\section*{The shape-dependent frequency shift from the spins' own dipolar field}

A nuclear spin in a magnetized liquid precesses in the applied field plus the dipolar field of all the other moments in the sample. We derive this extra field for an ellipsoid and obtain from it three shifts of the resonance frequency: one due to spins of the same kind, one due to spins of another kind, and one due to the electrons. At each paragraph marked \textbf{Predict}, write down your answer before reading on.

\section{Premises and conventions}

We use SI units. The applied field is uniform and static, $\mathbf B_0=B_0\hat{\mathbf z}$ with $B_0>0$. The nuclear magnetization $\mathbf M$ is the mean nuclear magnetic moment per unit volume. The premises are these.

\begin{enumerate}
\item[P1.] The sample is an ellipsoid with semi-axes $a_x,a_y,a_z$ along the coordinate axes. Its surroundings are non-magnetic, and its fields obey magnetostatics.
\item[P2.] The magnetization of each species is uniform over the sample.
\item[P3.] The sample is an isotropic liquid. The mean density of other spins at displacement $\mathbf r$ from a given spin, partners in the same molecule included, does not depend on the direction of $\mathbf r$. It vanishes near $r=0$ and equals the bulk density beyond a distance $R$. This distance is much smaller than each semi-axis, and we treat spins that lie farther than $R$ from the surface.
\item[P4.] Each spin precesses in the mean field, found by giving every other spin the mean moment of its species and averaging over positions. Relaxation and the field of currents induced in a detection coil are left out.
\item[P5.] The magnetization is weak: $\mu_0|\mathbf M|\ll B_0$, and the electronic volume susceptibility $\chi$ obeys $|\chi|\ll1$.
\end{enumerate}

The gyromagnetic ratio $\gamma$ carries its sign and includes the shielding by the electrons of the spin's own molecule, which we take to be independent of the sample's shape. We set $\chi=0$ until Section~\ref{sec:chi}.

For the Zeeman Hamiltonian $-\boldsymbol\mu\cdot\mathbf B$ of a moment $\boldsymbol\mu$, the mean moment obeys the Larmor equation. With P4 it reads
\begin{equation}\label{eq:larmor}
\frac{d\mathbf M}{dt}=\gamma\,\mathbf M\times\mathbf B ,
\end{equation}
where $\mathbf B$ is the field at the spin. Define $M_\pm=M_x\pm iM_y$ and $B_\pm=B_x\pm iB_y$. The transverse components of Eq.~\eqref{eq:larmor} are $\dot M_x=\gamma(M_yB_z-M_zB_y)$ and $\dot M_y=\gamma(M_zB_x-M_xB_z)$. Adding $i$ times the second to the first, and writing the $z$ component alongside, gives
\begin{equation}\label{eq:plus}
\dot M_+=-i\gamma B_zM_++i\gamma M_zB_+ ,\qquad
\dot M_z=\gamma\,\mathrm{Im}(M_-B_+) .
\end{equation}
In the applied field alone, $M_+\propto e^{-i\omega_0t}$ with $\omega_0=\gamma B_0$. We define the signed precession frequency $\omega$ by $M_+\propto e^{-i\omega t}$, and the shift by $\delta\omega=\omega-\omega_0$. A positive value of $\delta\omega/\omega_0$ then means faster precession for either sign of $\gamma$.

\section{Which neighbours contribute?}

A point dipole $\boldsymbol\mu$ produces, at a displacement $\mathbf r=r\hat{\mathbf r}\neq0$, the field
\begin{equation}\label{eq:dipole}
\mathbf b(\mathbf r)=\frac{\mu_0}{4\pi r^3}\left[3(\boldsymbol\mu\cdot\hat{\mathbf r})\hat{\mathbf r}-\boldsymbol\mu\right].
\end{equation}

\paragraph{Predict.} The field falls as $r^{-3}$. Does the mean field at a spin come from its nearest neighbours or from distant parts of the sample?

\medskip
Divide the sample into spherical shells centred on the spin. The average of $\hat r_i\hat r_j$ over directions is $\delta_{ij}/3$: the off-diagonal averages vanish by reflection symmetry, and the three diagonal ones are equal and add up to 1. The bracket in Eq.~\eqref{eq:dipole} therefore averages to $3\boldsymbol\mu/3-\boldsymbol\mu=0$. By P3 and P4, every complete shell contributes zero, whatever its density. In particular, the sphere of radius $R$ contributes nothing.

The shells that remain are those cut by the surface. A shell of thickness $dr$ holds a number of spins proportional to $r^2dr$, so its weight is $r^2dr/r^3=dr/r$. This weight is unchanged when all lengths are multiplied by a common factor. The mean field is thus set by the shape of the sample and is independent of its size.

\section{The field inside a uniformly magnetized ellipsoid}

To add up the distant dipoles, treat them as a continuum. With no free currents in the sample, its own field is $\mathbf H=-\nabla\phi$, where the scalar potential is the sum of the dipole potentials:
\begin{equation}\label{eq:phi}
\phi(\mathbf r)=\frac1{4\pi}\int\frac{\mathbf M\cdot(\mathbf r-\mathbf r')}{|\mathbf r-\mathbf r'|^3}\,d^3r'=-\mathbf M\cdot\nabla U,
\qquad
U(\mathbf r)=\frac1{4\pi}\int\frac{d^3r'}{|\mathbf r-\mathbf r'|}.
\end{equation}
The second form uses P2 to take $\mathbf M$ outside the integral. The function $U$ is the Newtonian potential of a homogeneous body. Dirichlet's theorem gives it at interior points of an ellipsoid:
\begin{equation}\label{eq:dirichlet}
U=\frac{a_xa_ya_z}{4}\int_0^\infty\left(1-\sum_i\frac{x_i^2}{a_i^2+s}\right)\frac{ds}{\Delta(s)},
\qquad
\Delta(s)=\prod_i\sqrt{a_i^2+s},
\end{equation}
where $i$ runs over $x,y,z$ and $x_i$ are the coordinates measured from the centre.

\paragraph{Predict.} The potential $U$ is quadratic in the coordinates. How does $\mathbf H$ vary from point to point inside the sample?

\medskip
It does not vary, because $\mathbf H=\nabla(\mathbf M\cdot\nabla U)$ contains two derivatives of $U$. Equation~\eqref{eq:dirichlet} has no mixed terms such as $xy$, so each component of $\mathbf H$ follows the same component of $\mathbf M$:
\begin{equation}\label{eq:N}
H_i=-N_iM_i,\qquad
N_i=\frac{a_xa_ya_z}{2}\int_0^\infty\frac{ds}{(a_i^2+s)\,\Delta(s)} .
\end{equation}
The positive numbers $N_i$ are the demagnetizing factors. Logarithmic differentiation of $\Delta$ gives $\sum_i(a_i^2+s)^{-1}=2\Delta'/\Delta$, and $\Delta(0)=a_xa_ya_z$. Hence
\begin{equation}\label{eq:sum}
N_x+N_y+N_z=a_xa_ya_z\int_0^\infty\frac{\Delta'}{\Delta^2}\,ds=\frac{a_xa_ya_z}{\Delta(0)}=1 .
\end{equation}

For a sphere the three factors are equal, so each is $1/3$. For a long cylinder along the field, put $a_x=a_y=a$ and let $a_z\to\infty$. Then $N_x=N_y\to(a^2/2)\int_0^\infty(a^2+s)^{-2}ds=1/2$, and Eq.~\eqref{eq:sum} gives $N_z\to0$.

We represent a film normal to the field by an oblate spheroid, $a_x=a_y=a$ and $a_z=pa$ with $0<p<1$. Substitute $s=a^2(w^2-p^2)$ in Eq.~\eqref{eq:N} and write $q=\sqrt{1-p^2}$:
\begin{equation}
N_z=p\int_p^\infty\frac{dw}{w^2(w^2+q^2)}
=\frac{p}{q^2}\int_p^\infty\left(\frac1{w^2}-\frac1{w^2+q^2}\right)dw .
\end{equation}
The first term in the last integral gives $1/p$. The second gives $[\pi/2-\arctan(p/q)]/q=(\arccos p)/q$. Therefore
\begin{equation}\label{eq:oblate}
N_z=\frac1{1-p^2}\left(1-\frac{p\arccos p}{\sqrt{1-p^2}}\right)=1-\frac{\pi p}{2}+O(p^2).
\end{equation}
In the thin-film limit $p\to0$ we have $N_z\to1$ and $N_x=N_y\to0$.

\section{The Lorentz correction}

Equation~\eqref{eq:N} describes a continuum that fills the whole ellipsoid, including the point where the spin sits. The field at the spin is instead the sum of two parts: that of the neighbours within the distance $R$, which we found to be zero, and that of the continuum outside this sphere.

\paragraph{Predict.} Use the result for a sphere to remove the continuum within the distance $R$. What must be added to $-N_iM_i$, and does it depend on $R$?

\medskip
An ellipsoid with a spherical cavity is the superposition of the full ellipsoid, with magnetization $\mathbf M$, and a sphere with magnetization $-\mathbf M$. By Eq.~\eqref{eq:N} that sphere produces the interior field $+\mathbf M/3$, whatever its radius. The cavity contains no magnetization, so $\mathbf B=\mu_0\mathbf H$ there. The dipolar field at the spin is
\begin{equation}\label{eq:local}
B_{d,i}=\mu_0\left(\tfrac13-N_i\right)M_i .
\end{equation}
The term $\mu_0\mathbf M/3$ is the Lorentz correction. For a spherical sample Eq.~\eqref{eq:local} gives zero, in agreement with the shell argument applied at its centre. For a thin film magnetized along its normal it gives $B_{d,z}=-2\mu_0M_z/3$. The sign agrees with Eq.~\eqref{eq:dipole}: the distant spins lie in the plane of the film, where $\boldsymbol\mu\cdot\hat{\mathbf r}=0$ and the field opposes the moment.

The field in Eq.~\eqref{eq:local} is the same for all the spins admitted by P3. They all obey the same equation of motion, so a magnetization that starts uniform stays uniform, and P2 is consistent with the dynamics.

\section{The secular field}

Introduce a shape factor $D$ and a transverse asymmetry $\eta$:
\begin{equation}\label{eq:D}
D=\tfrac13-N_z,\qquad \eta=\tfrac12(N_x-N_y).
\end{equation}
The longitudinal field is then $B_{d,z}=\mu_0DM_z$.

\paragraph{Predict.} The three coefficients $\tfrac13-N_i$ add up to zero. If the longitudinal one is $D$, what is the mean of the two transverse ones?

\medskip
It is $-D/2$. Indeed, Eq.~\eqref{eq:sum} gives $\tfrac13-\tfrac12(N_x+N_y)=\tfrac13-\tfrac12(1-N_z)=-D/2$. Using the identity $N_xM_x+iN_yM_y=\tfrac12(N_x+N_y)M_++\eta M_-$, we find
\begin{equation}\label{eq:Bplus}
B_{d,+}=-\tfrac12\mu_0DM_+-\mu_0\eta M_- .
\end{equation}

The first term rotates with the magnetization, and the second rotates in the opposite sense. To separate their effects, pass to the rotating frame by writing $M_+=m\,e^{-i\omega_0t}$. The transverse field in that frame is
\begin{equation}
B_{d,+}e^{i\omega_0t}=-\tfrac12\mu_0Dm-\mu_0\eta\,m^*e^{2i\omega_0t}.
\end{equation}
The amplitude $m$ changes at a rate of at most order $|\gamma|\mu_0|\mathbf M|$, which by P5 is much smaller than $|\omega_0|$. To first order in $\mu_0|\mathbf M|/B_0$ we may hold $m$ fixed while averaging over one precession period, and the term in $\eta$ averages to zero. The part that survives is called secular. With $\mathbf M_\perp=M_x\hat{\mathbf x}+M_y\hat{\mathbf y}$ it is
\begin{equation}\label{eq:secular}
\mathbf B_{\rm sec}=\mu_0\left(\tfrac13-N_z\right)\left(M_z\hat{\mathbf z}-\tfrac12\mathbf M_\perp\right).
\end{equation}
For a spheroid with its symmetry axis along the field, $\eta=0$, and Eq.~\eqref{eq:secular} equals Eq.~\eqref{eq:local} without any averaging.

\section{Like spins}

Let the sample contain a single spin species, so that the magnetization that produces the field is also the one that precesses in it.

\paragraph{Predict.} The longitudinal field has changed by $\mu_0DM_z$. Is the frequency shift $\gamma\mu_0DM_z$? Look at both terms of the first equation in \eqref{eq:plus} before you decide.

\medskip
The transverse field contributes as well, because it is proportional to $M_+$. Inserting $\mathbf B=\mathbf B_0+\mathbf B_{\rm sec}$ into Eq.~\eqref{eq:plus} gives
\begin{equation}\label{eq:likemotion}
\dot M_+=-i\gamma\left(B_0+\mu_0DM_z\right)M_+-\tfrac i2\gamma\mu_0DM_zM_+ .
\end{equation}
The product $M_-B_+=-\tfrac12\mu_0D|M_+|^2$ is real, so $\dot M_z=0$. The coefficient of $M_+$ in Eq.~\eqref{eq:likemotion} is therefore constant, and the magnetization precesses at a single frequency for any angle between $\mathbf M$ and the field. The shift is
\begin{equation}\label{eq:like}
\delta\omega_{\rm like}=\tfrac32\gamma\mu_0DM_z=\tfrac12\gamma\mu_0(1-3N_z)M_z .
\end{equation}

The factor $3/2$ can also be read directly from the field. Since $\mathbf M_\perp=\mathbf M-M_z\hat{\mathbf z}$,
\begin{equation}
\mathbf B_{\rm sec}=\tfrac32\mu_0DM_z\hat{\mathbf z}-\tfrac12\mu_0D\,\mathbf M .
\end{equation}
The last term is parallel to $\mathbf M$ and exerts no torque. The remaining term is a longitudinal field that gives Eq.~\eqref{eq:like}.

\paragraph{Predict.} Would Eq.~\eqref{eq:like} change if we had left out the Lorentz correction?

\medskip
It would not, since that correction is also parallel to $\mathbf M$. This allows an independent check for an infinite film, using macroscopic fields. Outside the film the field is $\mathbf B_0$. Continuity of the normal component of $\mathbf B$ gives $B_z=B_0$ inside, and continuity of the tangential component of $\mathbf H$ gives $B_+=\mu_0M_+$. Equation~\eqref{eq:plus} becomes $\dot M_+=-i\gamma(B_0-\mu_0M_z)M_+$. The shift is $-\gamma\mu_0M_z$, which is Eq.~\eqref{eq:like} at $N_z=1$.

We can also find the effect of the discarded term in $\eta$ when the magnetization is close to the $z$ axis. To first order in $M_\perp$ the component $M_z$ is constant. Put $\omega_1=\omega_0+\delta\omega_{\rm like}$ and $\kappa=\gamma\mu_0\eta M_z$. The full field of Eq.~\eqref{eq:Bplus} gives $\dot M_+=-i\omega_1M_+-i\kappa M_-$, or
\begin{equation}
\dot M_x=(\omega_1-\kappa)M_y,\qquad \dot M_y=-(\omega_1+\kappa)M_x .
\end{equation}
Differentiating once more yields $\omega^2=\omega_1^2-\kappa^2$, so $\omega=\omega_1-\kappa^2/(2\omega_1)+\dots$. The correction is of second order in the magnetization, as the averaging argument requires.

\section{Unlike spins}

Now let two species $I$ and $S$ be present, with gyromagnetic ratios $\gamma_I,\gamma_S$, magnetizations $\mathbf M^I,\mathbf M^S$ and unshifted frequencies $\omega_I=\gamma_IB_0$, $\omega_S=\gamma_SB_0$. Take $\eta=0$ at first. Fields superpose, so both species feel Eq.~\eqref{eq:secular} with $\mathbf M=\mathbf M^I+\mathbf M^S$.

\paragraph{Predict.} Which part of the field of $S$ stays in step with the precession of $I$? Does the factor $3/2$ survive?

\medskip
Apply Eq.~\eqref{eq:plus} to each species and collect terms:
\begin{equation}\label{eq:two}
\dot M_+^I=-i\left(\Omega_IM_+^I+C_IM_+^S\right),\qquad
\dot M_+^S=-i\left(\Omega_SM_+^S+C_SM_+^I\right),
\end{equation}
where
\begin{equation}\label{eq:Omega}
\Omega_I=\gamma_I\left[B_0+\mu_0D\left(\tfrac32M_z^I+M_z^S\right)\right],\qquad
C_I=\tfrac12\gamma_I\mu_0DM_z^I ,
\end{equation}
and $\Omega_S,C_S$ follow by exchanging the labels. The longitudinal equation is
\begin{equation}\label{eq:twoz}
\dot M_z^I=-\tfrac12\gamma_I\mu_0D\,\mathrm{Im}\left(M_-^IM_+^S\right).
\end{equation}

We call the species unlike when $|\omega_I-\omega_S|$ is much larger than all the dipolar rates $|\gamma|\mu_0|\mathbf M|$ formed from either gyromagnetic ratio and either magnetization. In the frame rotating with $I$, the term $C_IM_+^S$ then oscillates rapidly at the difference frequency and averages to zero. So does the right side of Eq.~\eqref{eq:twoz}. Species $I$ therefore precesses at $\Omega_I$, and the part of its shift caused by $S$ is
\begin{equation}\label{eq:unlike}
\delta\omega_{\rm unlike}=\gamma_I\mu_0DM_z^S=\gamma_I\mu_0\left(\tfrac13-N_z\right)M_z^S .
\end{equation}
For equal longitudinal magnetizations this is $2/3$ of the like-spin shift. Here the Lorentz correction does matter, because $\mu_0\mathbf M^S/3$ need not be parallel to $\mathbf M^I$. If $\eta\neq0$, Eq.~\eqref{eq:Bplus} adds a term in $M_-^S$ that oscillates at $\omega_I+\omega_S$ in the rotating frame. Equation~\eqref{eq:unlike} then holds provided that $|\omega_I+\omega_S|$ is also much larger than the dipolar rates.

Near the $z$ axis we can check the averaging. To first order in the transverse components, Eq.~\eqref{eq:two} has constant coefficients. Solutions proportional to $e^{-i\omega t}$ require $(\omega-\Omega_I)(\omega-\Omega_S)=C_IC_S$, so
\begin{equation}
\omega=\frac{\Omega_I+\Omega_S}{2}\pm\sqrt{\frac{(\Omega_I-\Omega_S)^2}{4}+C_IC_S}\;.
\end{equation}
For unlike spins the root near $\Omega_I$ is $\Omega_I+C_IC_S/(\Omega_I-\Omega_S)+\dots$. The correction is again of second order in the magnetizations.

\paragraph{Predict.} Split a single species into two groups and label them $I$ and $S$. Relabelling cannot change the frequency. Which terms restore the factor $3/2$?

\medskip
The coupling terms do, because for $\gamma_I=\gamma_S=\gamma$ they no longer oscillate rapidly. Add the two equations in \eqref{eq:two}. By Eq.~\eqref{eq:Omega} the coefficients of $M_+^I$ and $M_+^S$ become equal:
\begin{equation}
\Omega_I+C_S=\Omega_S+C_I=\gamma B_0+\tfrac32\gamma\mu_0D\left(M_z^I+M_z^S\right).
\end{equation}
The total transverse magnetization thus precesses with the shift of Eq.~\eqref{eq:like}.

\section{Bulk susceptibility}\label{sec:chi}

Now restore the electrons. We treat the electronic moment induced in each molecule as a point dipole that satisfies P2 to P4. Its density is $\mathbf M^e=\chi\mathbf H$, where $\mathbf H$ is the total macroscopic field in the liquid. We work to first order in $\chi$ and in the nuclear magnetization, and drop their product.

\paragraph{Predict.} Do the electrons shift the nuclear line with the coefficient $D$ or with $3D/2$?

\medskip
To this order $\mathbf M^e$ is induced by the applied field alone. It is static and lies along $z$, so it has no transverse part that could follow the nuclei, and the coefficient is $D$. In detail, Eq.~\eqref{eq:N} gives $M_z^e=\chi(B_0/\mu_0-N_zM_z^e)$, whence $\mu_0M_z^e=\chi B_0/(1+N_z\chi)$. By Eq.~\eqref{eq:local} the static field at a nucleus is
\begin{equation}
B_0+\mu_0DM_z^e=B_0\,\frac{1+\chi/3}{1+N_z\chi}.
\end{equation}
Expanding to first order in $\chi$ gives
\begin{equation}\label{eq:chi}
\frac{\delta\omega_\chi}{\omega_0}=\left(\tfrac13-N_z\right)\chi .
\end{equation}
This fractional shift is the same for every nuclear species in the sample.

Let $I$ and $S$ be unlike and, if $\eta\neq0$, let $|\omega_I+\omega_S|$ also be much larger than the dipolar rates. Under P1 to P5 the three first-order shifts then add:
\begin{equation}\label{eq:total}
\delta\omega_I=\gamma_I\left(\tfrac13-N_z\right)\left[\chi B_0+\tfrac32\mu_0M_z^I+\mu_0M_z^S\right].
\end{equation}
The shape enters through one common factor, which takes the following values in the three limiting geometries.

\begin{center}
\begin{tabular}{lccc}
\hline
Shape & $N_z$ & $D$ (unlike spins, $\chi$) & $3D/2$ (like spins)\\
\hline
Long cylinder along $\mathbf B_0$ & $0$ & $1/3$ & $1/2$\\
Sphere & $1/3$ & $0$ & $0$\\
Thin film normal to $\mathbf B_0$ & $1$ & $-2/3$ & $-1$\\
\hline
\end{tabular}
\end{center}

\section{Dependence on the flip angle}

Consider spins $1/2$ of number density $n$ in equilibrium at temperature $T$. To lowest order their levels are those in the applied field, with energies $\mp\gamma\hbar B_0/2$ and moments $\pm\gamma\hbar/2$ along $z$. Weighting the two moments with their Boltzmann factors gives
\begin{equation}\label{eq:M0}
M_0=\tfrac12n\gamma\hbar P,\qquad P=\tanh\frac{\gamma\hbar B_0}{2k_BT},
\end{equation}
where $P$ is the polarization. Let an ideal pulse rotate this magnetization uniformly through the angle $\theta$ and leave any other species untouched. Afterwards $M_z=M_0\cos\theta$.

\paragraph{Predict.} All the terms of Eq.~\eqref{eq:total} have the same shape factor, so a change of shape cannot separate them. What can?

\medskip
A change of flip angle can, since it alters $M_z^I$ and leaves the other two terms fixed. In terms of the ordinary frequency $\nu=\omega/2\pi$, the like-spin shift after the pulse is
\begin{equation}\label{eq:flip}
\delta\nu_{\rm like}(\theta)=\frac{\gamma}{2\pi}\,\tfrac32D\mu_0M_0\cos\theta .
\end{equation}
It vanishes at $\theta=\pi/2$ and has opposite signs at $\theta$ and $\pi-\theta$. These two pulses produce the same transverse magnetization $M_0\sin\theta$, and the difference between their precession frequencies is free of the susceptibility shift.

\section{Numerical illustration: a water film normal to the field}

Take a model water film lying on a wafer, with the wafer assumed non-magnetic. The film is an oblate spheroid of diameter 5 mm and central thickness 0.01 mm. Its normal is along a field of 14 T, and its temperature is 300 K. Each molecule has a mass of 18 amu and carries two protons.

The model has four assumed parameters: a mass density of 1000 kg/m$^3$, a proton ratio $\gamma_I/2\pi$ of 43 MHz/T, a susceptibility $\chi$ of $-9.0$ parts per million (ppm), and a ratio $\gamma_S/2\pi$ of 6.5 MHz/T for a second, probe species. The probe is taken in the limit of infinite dilution, so its magnetization shifts neither line. All the results below belong to this model.

\paragraph{Predict.} After a small flip, does the protons' own field raise or lower their frequency? In which direction does the negative susceptibility move it?

\medskip
The ratio of diameter to thickness is $1/p=500$. Equations~\eqref{eq:oblate} and \eqref{eq:D} give $N_z=0.9969$ and $D=-0.6635$. Since $D<0$, the positive proton magnetization lowers the frequency, and the negative susceptibility raises it.

The proton density is twice the mass density divided by the molecular mass, $n=66.9$ nm$^{-3}$. The unshifted proton frequency is 602 MHz. Equation~\eqref{eq:M0} gives a polarization of 48.2 ppm and a magnetization $M_0=0.0459$ A/m, so that $\mu_0M_0=57.7$ nT.

For a small flip, Eq.~\eqref{eq:flip} gives a proton shift of $-2.47$ Hz; the limit of an infinitely thin film is $-2.48$ Hz. The probe is shifted by the protons according to Eq.~\eqref{eq:unlike} with the labels exchanged, that is, by $(\gamma_S/2\pi)D\mu_0M_0\cos\theta$. Both shifts follow the proton flip angle:

\begin{center}
\begin{tabular}{ccc}
\hline
Proton flip angle $\theta$ & Proton shift (Hz) & Probe shift (Hz)\\
\hline
$\theta\to0$ & $-2.47$ & $-0.249$\\
$\pi/6$ & $-2.14$ & $-0.215$\\
$\pi/3$ & $-1.23$ & $-0.124$\\
$\pi/2$ & $0$ & $0$\\
$5\pi/6$ & $2.14$ & $0.215$\\
\hline
\end{tabular}
\end{center}

As fractions of the respective unshifted frequencies, the entries of the first row are $-4.10$ parts per billion for the protons and $-2.73$ parts per billion for the probe. Their ratio is the factor $3/2$ that distinguishes like from unlike spins.

The plot below shows these two fractional shifts for a small flip as the film is deformed into other spheroids with their axis along the field, with $N_z$ taken from Eq.~\eqref{eq:N} and with $B_0=14$ T and $\mu_0M_0=57.7$ nT held fixed. Both shifts are negative for flattened samples, vanish for the sphere at $p=1$ and are positive for elongated ones, keeping the ratio $3/2$. The model film lies close to the thin-film limit, whose shifts are twice as large in magnitude as those of the long cylinder at the other end.

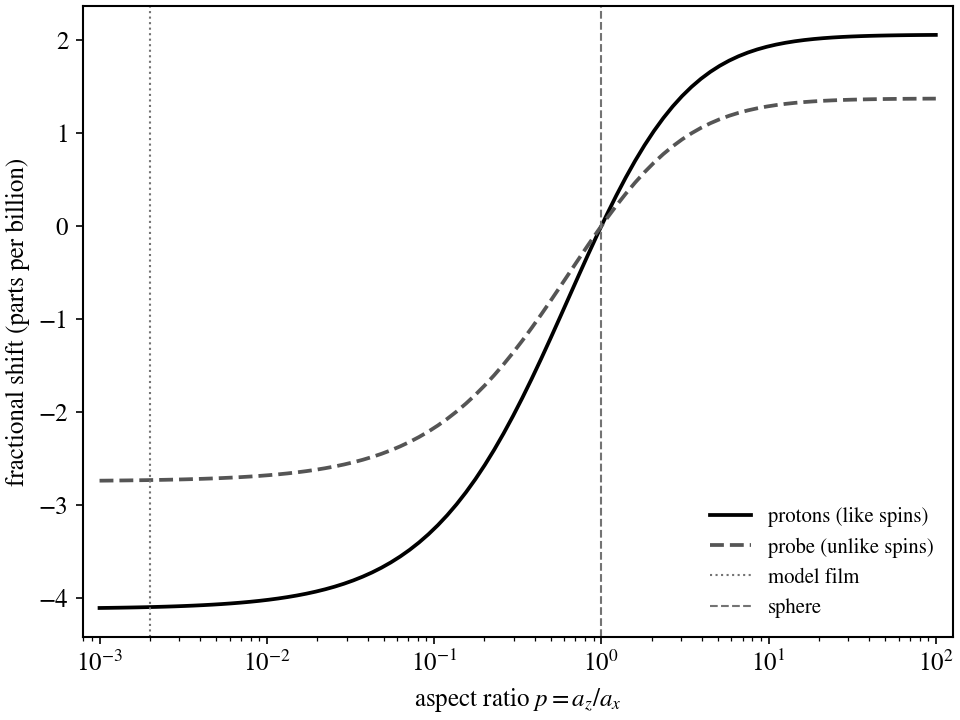

By Eq.~\eqref{eq:chi} the susceptibility raises both frequencies by 5.97 ppm. For the protons this is 3.60 kHz, more than a thousand times the magnitude of their own dipolar shift, but it is the same for every flip angle. It cancels between pulses of $5\pi/6$ and $\pi/6$, which leave the difference
\begin{equation}
\nu(5\pi/6)-\nu(\pi/6)=-\frac{3\sqrt3}{2}\,\frac{\gamma_I}{2\pi}\,D\mu_0M_0=4.28\ \mathrm{Hz}.
\end{equation}
The two precession signals of the model film start with equal amplitude and drift half a cycle apart in 0.117 s.